# Gauge freedom of the exchange-correlation energy density: an inverse problem

**Student:** I have two sets of exchange-hole curvatures for the same orbitals of one electron gas, and they disagree. The hole determines the energy, so one set must be wrong.

**Lecturer:** That does not follow. The energy is an integral, $E_{xc}=\int e_{xc}\,d^3r$. By Gauss's theorem, $e_{xc}+\nabla\cdot\mathbf G$ has the same integral whenever the flux of $\mathbf G$ through the boundary vanishes. This holds for a finite system if $\mathbf G$ decays faster than $1/r^2$, and for one cell of a periodic system if $\mathbf G$ is periodic. A choice of $\mathbf G$ is called a gauge. We can test whether your two sets differ by a gauge.

## Where the freedom comes from

**Student:** Adding a divergence by hand is artificial. The adiabatic connection gives a definite formula.

**Lecturer:** It gives a double integral. In units where the pair interaction is $1/|\mathbf r_1-\mathbf r_2|$,

$$E_{xc}=\frac12\iint\frac{F(\mathbf r_1,\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2,\qquad F=n(\mathbf r_1)\,\bar h_{xc}(\mathbf r_1,\mathbf r_2).$$

Here $n$ is the density and $\bar h_{xc}$ is the hole, averaged over the coupling constant from 0 to 1 at fixed density. $F$ is the averaged pair density minus $n(\mathbf r_1)n(\mathbf r_2)$, so it is symmetric. The formula does not say to which point the energy of a pair belongs. For a real constant $\omega$, put

$$\mathbf r_1=\mathbf r+\omega\mathbf u,\qquad \mathbf r_2=\mathbf r+(\omega-1)\mathbf u .$$

Then $\mathbf r_1-\mathbf r_2=\mathbf u$, and the Jacobian has modulus 1. Hence, for every $\omega$, $E_{xc}$ is the integral of

$$e^{\omega}_{xc}(\mathbf r)=\frac12\int F\big(\mathbf r+\omega\mathbf u,\ \mathbf r+(\omega-1)\mathbf u\big)\,\frac{d^3u}{u}.$$

The choice $\omega=1$ assigns the energy to the position of one electron, and $\omega=1/2$ assigns it to the midpoint of the pair.

**Student:** The integrals agree, but I see no divergence.

**Lecturer:** Assume that $F$ is smooth under a common shift of its arguments and decays fast enough for differentiation under the integral. Changing $\omega$ moves both arguments along $\mathbf u$, so $\partial F/\partial\omega=\mathbf u\cdot\nabla_{\mathbf r}F$. Integration over $\omega$ gives $e_{xc}^\omega-e_{xc}^1=\nabla\cdot\mathbf G$, with

$$\mathbf G=\frac12\int_1^\omega d\omega'\int\frac{\mathbf u}{u}\,F\big(\mathbf r+\omega'\mathbf u,\ \mathbf r+(\omega'-1)\mathbf u\big)\,d^3u .$$

The substitution $\mathbf u\to-\mathbf u$ and the symmetry of $F$ also give $e_{xc}^{1-\omega}=e_{xc}^{\omega}$. These two gauges cannot be told apart, so we adopt $\omega\ge 1/2$.

## The curvature of the exchange hole

**Student:** My data concern exchange alone.

**Lecturer:** Then take smooth, real, occupied Kohn-Sham orbitals $\phi_i$ of spin $s$, and define

$$\gamma_s=\sum_i\phi_i(\mathbf r_1)\phi_i(\mathbf r_2),\qquad n_s=\sum_i\phi_i^2,\qquad \tau_s=\sum_i|\nabla\phi_i|^2,$$

with no factor $1/2$ in $\tau_s$. The exchange part of $F$ is $-\sum_s\gamma_s^2$. The same change of variables shows that $E_x$ is independent of $\omega$. With brackets for the average over directions of $\mathbf u$, the averaged hole is $-\langle\gamma_s^2\rangle/n_s(\mathbf r)$, and its curvature $Q_s^\omega$ is defined by

$$\langle\gamma_s^2\rangle/n_s=n_s+Q_s^\omega u^2+O(u^4).$$

Taylor expansion of the orbitals gives $\gamma_s=n_s+(\omega-\tfrac12)\,\mathbf u\cdot\nabla n_s+\gamma_s^{(2)}+\dots$, where

$$\gamma_s^{(2)}=\frac{\omega^2+(\omega-1)^2}{2}\sum_i\phi_i(\mathbf u\cdot\nabla)^2\phi_i+\omega(\omega-1)\sum_i(\mathbf u\cdot\nabla\phi_i)^2 .$$

The average replaces $u_ju_l$ by $u^2\delta_{jl}/3$. Since $\sum_i\phi_i\nabla^2\phi_i=\tfrac12\nabla^2n_s-\tau_s$,

$$\langle\gamma_s^{(2)}\rangle=\frac{u^2}{6}\left[\left(\omega^2-\omega+\tfrac12\right)\nabla^2n_s-\tau_s\right].$$

The $u^2$ term of $\langle\gamma_s^2\rangle$ is $2n_s\langle\gamma_s^{(2)}\rangle$ plus the averaged square of the linear term, $(2\omega-1)^2u^2|\nabla n_s|^2/12$. Therefore

$$Q_s^\omega=\frac16\left[2\left(\omega^2-\omega+\tfrac12\right)\nabla^2n_s-2\tau_s+(2\omega-1)^2\frac{|\nabla n_s|^2}{2n_s}\right].\tag{1}$$

**Student:** The last term is nonnegative and depends on $\omega$. For $\omega\ne1/2$ it cannot integrate to zero in a nonuniform gas.

**Lecturer:** It combines with the Laplacian. Write $\lambda=(2\omega-1)^2$, so that $2(\omega^2-\omega+\tfrac12)=(1+\lambda)/2$. Using $\nabla^2(n_s^2)=2n_s\nabla^2n_s+2|\nabla n_s|^2$, we get

$$n_sQ_s^\omega=n_sQ_s^{1/2}+\frac{\lambda}{24}\nabla^2(n_s^2).$$

Separations $u<R$ contribute to the exchange energy density of spin $s$ the amount

$$-\frac12\int_0^R4\pi u\,\langle\gamma_s^2\rangle\,du=-\pi n_s^2R^2-\frac{\pi}{2}\,n_sQ_s^\omega R^4+O(R^6).\tag{2}$$

So the product $n_sQ_s^\omega$ is what enters the energy, and its dependence on $\omega$ is a divergence.

## The model and the data

**Student:** My system is a model doped semiconductor with one isotropic parabolic valley. Its conduction electrons form an unpolarised gas at zero temperature, with

$$n_s(x)=n_0\left[1+\epsilon\cos(2\pi x/d)\right].$$

The assumed parameters are a mean density per spin $n_0$ of 5 × 10¹⁸ cm⁻³, a modulation $\epsilon$ of 0.5 and a period $d$ of 50 nm.

**Lecturer:** Introduce the local Fermi wave number $k=(6\pi^2n_s)^{1/3}$ and the dimensionless gradient and Laplacian variables

$$P=\frac{|\nabla n_s|^2}{k^2n_s^2},\qquad L=\frac{\nabla^2n_s}{k^2n_s}.$$

As our model of a slowly varying gas, we keep the uniform-gas value of $\tau_s$ and the two rotationally invariant terms of second order in derivatives:

$$\tau_s=k^2n_s\left(\tfrac35+\alpha P+\beta L\right).$$

The constants $\alpha$ and $\beta$ are unknown. Equation (1) becomes

$$W\equiv\frac{6Q_s^\omega}{k^2n_s}=-\frac65+AP+BL,\qquad A=\frac\lambda2-2\alpha,\qquad B=\frac{1+\lambda}{2}-2\beta.\tag{3}$$

**Student:** Here are my values of $W$, made for this exercise and rounded to four decimals. Each has an independent standard error $\sigma$ of 0.0001, rounding included. Run I uses $\omega=1$, and the gauge of run II is unknown. $P$ and $L$ follow from the density profile and are taken as free of error.

| Position | $P$ | $L$ | $W$, run I | $W$, run II |
|---|---|---|---|---|
| crest, $x=0$ | 0 | −0.00904 | −1.2031 | −1.1993 |
| flank, $x=d/4$ | 0.00889 | 0 | −1.1961 | −1.1997 |
| trough, $x=d/2$ | 0 | 0.0564 | −1.1811 | −1.2049 |

Run II has three readings, and there are three unknowns. Why do we need run I?

**Lecturer:** The replacement $(\lambda,\alpha,\beta)\to(\lambda+4t,\ \alpha+t,\ \beta+t)$ leaves $A$ and $B$ unchanged for any $t$. No number of readings from one run of unknown gauge can fix $t$. Run I, where $\lambda=1$, removes this degeneracy.

## Inversion and errors

**Lecturer:** First fit each run separately. Let $y=W+6/5$, and with sums over the three positions let $S_P=\sum P^2$ and $S_L=\sum L^2$. Your positions have $\sum PL=0$, so the least-squares equations decouple:

$$A=\frac{\sum Py}{S_P},\qquad B=\frac{\sum Ly}{S_L}.$$

A linear combination $\sum c_jy_j$ of independent readings has variance $\sigma^2\sum c_j^2$. Hence $\sigma_A=\sigma/\sqrt{S_P}$ and $\sigma_B=\sigma/\sqrt{S_L}$. The covariance of $A$ and $B$ is proportional to $\sum PL$ and vanishes.

| Run | $A$ | $B$ | $A-B$ |
|---|---|---|---|
| I | 0.439 ± 0.011 | 0.3351 ± 0.0017 | 0.104 ± 0.011 |
| II | 0.034 ± 0.011 | -0.0866 ± 0.0017 | 0.120 ± 0.011 |

**Student:** The gradient coefficient falls by more than a factor of ten, and the Laplacian coefficient changes sign. How can that be the same gas?

**Lecturer:** By (3), a change of gauge shifts $A$ and $B$ by the same amount, so it predicts equal values of $A-B$. The two values differ by 1.0 times the standard error of their difference, which is $\sqrt{2(\sigma_A^2+\sigma_B^2)}$.

Now fit both runs together. At each position form the difference $\Delta W=W_{\rm II}-W_{\rm I}$ and the mean of the two readings. Their variances are $2\sigma^2$ and $\sigma^2/2$, and they are uncorrelated because both readings have the same variance. The differences obey

$$\Delta W=\tfrac12(\lambda-1)(P+L).\tag{4}$$

In the means, $\alpha$ and $\beta$ can absorb any $\lambda$, so the least-squares value of $\lambda$ comes from (4):

$$\lambda=1+\frac{2\sum(P+L)\,\Delta W}{S_P+S_L},\qquad \sigma_\lambda=\frac{2\sqrt2\,\sigma}{\sqrt{S_P+S_L}}.$$

This gives $\lambda$ = 0.1573 ± 0.0049. Solving for $\omega$ and linearising,

$$\omega=\frac{1+\sqrt\lambda}{2},\qquad \sigma_\omega=\frac{\sigma_\lambda}{4\sqrt\lambda}.$$

The linearisation presupposes $\sigma_\lambda\ll\lambda$, and here their ratio is 0.031. Run II has $\omega$ = 0.698 ± 0.003.

**Student:** And the parameters of the gas?

**Lecturer:** The averages of the fitted coefficients over the two runs are $\bar A=(1+\lambda)/4-2\alpha$ and $\bar B=(3+\lambda)/4-2\beta$, with $\lambda$ that of run II. Thus

$$\alpha=\frac{1+\lambda}{8}-\frac{\bar A}{2},\qquad \beta=\frac{3+\lambda}{8}-\frac{\bar B}{2}.$$

Since $\bar A$, $\bar B$ and $\lambda$ are mutually uncorrelated,

$$\sigma_\alpha^2=\frac{\sigma_\lambda^2}{64}+\frac{\sigma_A^2}{8},\qquad \sigma_\beta^2=\frac{\sigma_\lambda^2}{64}+\frac{\sigma_B^2}{8},\qquad \operatorname{cov}(\alpha,\beta)=\frac{\sigma_\lambda^2}{64}.$$

The model has $\alpha$ = 0.0265 ± 0.0040 and $\beta$ = 0.3325 ± 0.0009. The sum of squared residuals divided by $\sigma^2$ is 2.3, for six readings and three parameters, that is, for three degrees of freedom.

**Student:** You truncated $\tau_s$ at second order. An error there could imitate a change of gauge.

**Lecturer:** It cannot, because $\tau_s$ enters (1) without $\omega$. It cancels between the runs whatever its form, so (4) and the inferred $\omega$ are independent of the truncation. The values of $\alpha$ and $\beta$ do rest on it.

A common offset $b$ in all six readings likewise cancels in $\lambda$. It shifts $\bar A$ by $b/P_{\rm flank}$, however, and so shifts $\alpha$ by $-b/(2P_{\rm flank})$. For $b=\sigma$ that is −0.0056, larger in magnitude than the standard error of $\alpha$.

## What the energy depends on

**Student:** If $A$ and $B$ both depend on the gauge, does the gradient correction mean anything?

**Lecturer:** Multiply (3) by $k^2n_s^2$ and integrate over one period. Integration by parts turns $n_s\nabla^2n_s$ into $-|\nabla n_s|^2$, so

$$6\int n_sQ_s^\omega\,dx=\int\left[-\frac65k^2n_s^2+C\,|\nabla n_s|^2\right]dx,\qquad C=A-B=2\beta-2\alpha-\frac12 .$$

The gradient correction to the integrated $R^4$ term of (2) is therefore fixed by $C$, which contains no $\lambda$. Its estimate is $\bar A-\bar B$, with variance $(\sigma_A^2+\sigma_B^2)/2$, which gives $C$ = 0.112 ± 0.008.

**Student:** Then I could remove the Laplacian from the curvature altogether.

**Lecturer:** Within the model you can. $B$ vanishes at $\lambda_*=4\beta-1$, and there $A=C$. The error of $\lambda_*$ is $4\sigma_\beta$, so that of $\omega_*=(1+\sqrt{\lambda_*})/2$ is $\sigma_\beta/\sqrt{\lambda_*}$. Your data give $\omega_*$ = 0.7873 ± 0.0015.

How far can the gauge move the coefficients of one and the same gas? The curves show $A$ and $B$ from (3) against $\omega$ at the fitted $\alpha$ = 0.0265 and $\beta$ = 0.3325, and the points are the separate fits of run II, at $\omega$ = 0.698, and run I, at $\omega=1$. Both curves rise with $\omega$ while their difference stays at $C$ = 0.112, so $A$ passes through $C$ at $\omega_*$, where $B$ changes sign.

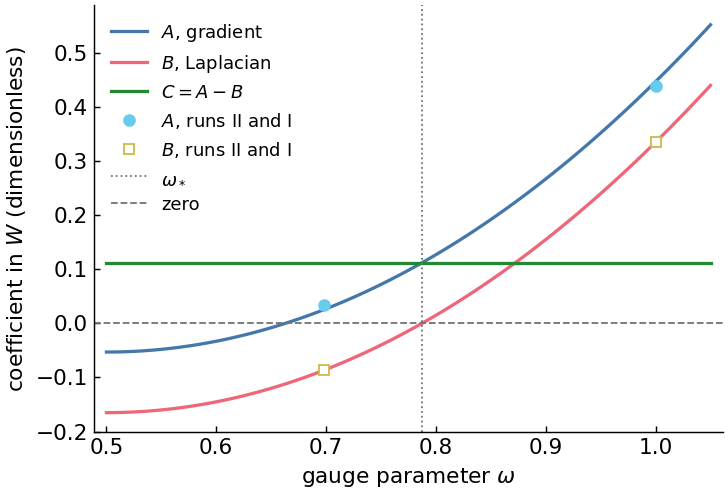

## The virial form

**Student:** I could avoid $\omega$ by building the energy density from the potential $v_x=\delta E_x/\delta n$.

**Lecturer:** Take a finite system with a rapidly decaying total density $n$. Under the scaling $n_\eta(\mathbf r)=\eta^3n(\eta\mathbf r)$, exchange obeys $E_x[n_\eta]=\eta E_x[n]$. Differentiation at $\eta=1$ gives the Levy-Perdew virial relation

$$E_x=\int e_{\rm vir}\,d^3r,\qquad e_{\rm vir}=v_x\,(3n+\mathbf r\cdot\nabla n).$$

Now move the origin to $-\mathbf a$. At a given physical point the factor $\mathbf r$ becomes $\mathbf r+\mathbf a$, and $e_{\rm vir}$ changes by $v_x\,\mathbf a\cdot\nabla n$. The integral of this term is the first-order change of $E_x$ under $n(\mathbf r)\to n(\mathbf r+\mathbf a)$, which vanishes by translational invariance. You have traded $\omega$ for $\mathbf a$.

**Student:** Can that choice be read from data too?

**Lecturer:** Take the local-density model of exchange, with energy density $e_0\propto n^{4/3}$ and $v_x=4e_0/(3n)$. Then

$$e_{\rm vir}=4e_0+(\mathbf r+\mathbf a)\cdot\nabla e_0=e_0+\nabla\cdot\left[(\mathbf r+\mathbf a)\,e_0\right].$$

Let the electrons form a cloud $n\propto\exp(-r^2/\ell^2)$ with an assumed radius $\ell$ of 40 nm, so that $\nabla e_0=-8\mathbf r\,e_0/(3\ell^2)$. At the point $(\ell,0,0)$, measured from the centre, the ratio $\rho=e_{\rm vir}/e_0$ is $4/3-8a_x/(3\ell)$. Hence

$$a_x=\ell\left(\frac12-\frac{3\rho}{8}\right),\qquad \sigma_{a_x}=\frac{3\ell}{8}\,\sigma_\rho .$$

A reading $\rho$ = 0.54 ± 0.02, again made for the exercise, yields $a_x$ = 11.9 ± 0.3 nm. This reading locates the origin along $x$, as the differences between your runs determined $\omega$, and $E_x$ is the same for every $\mathbf a$ and every $\omega$.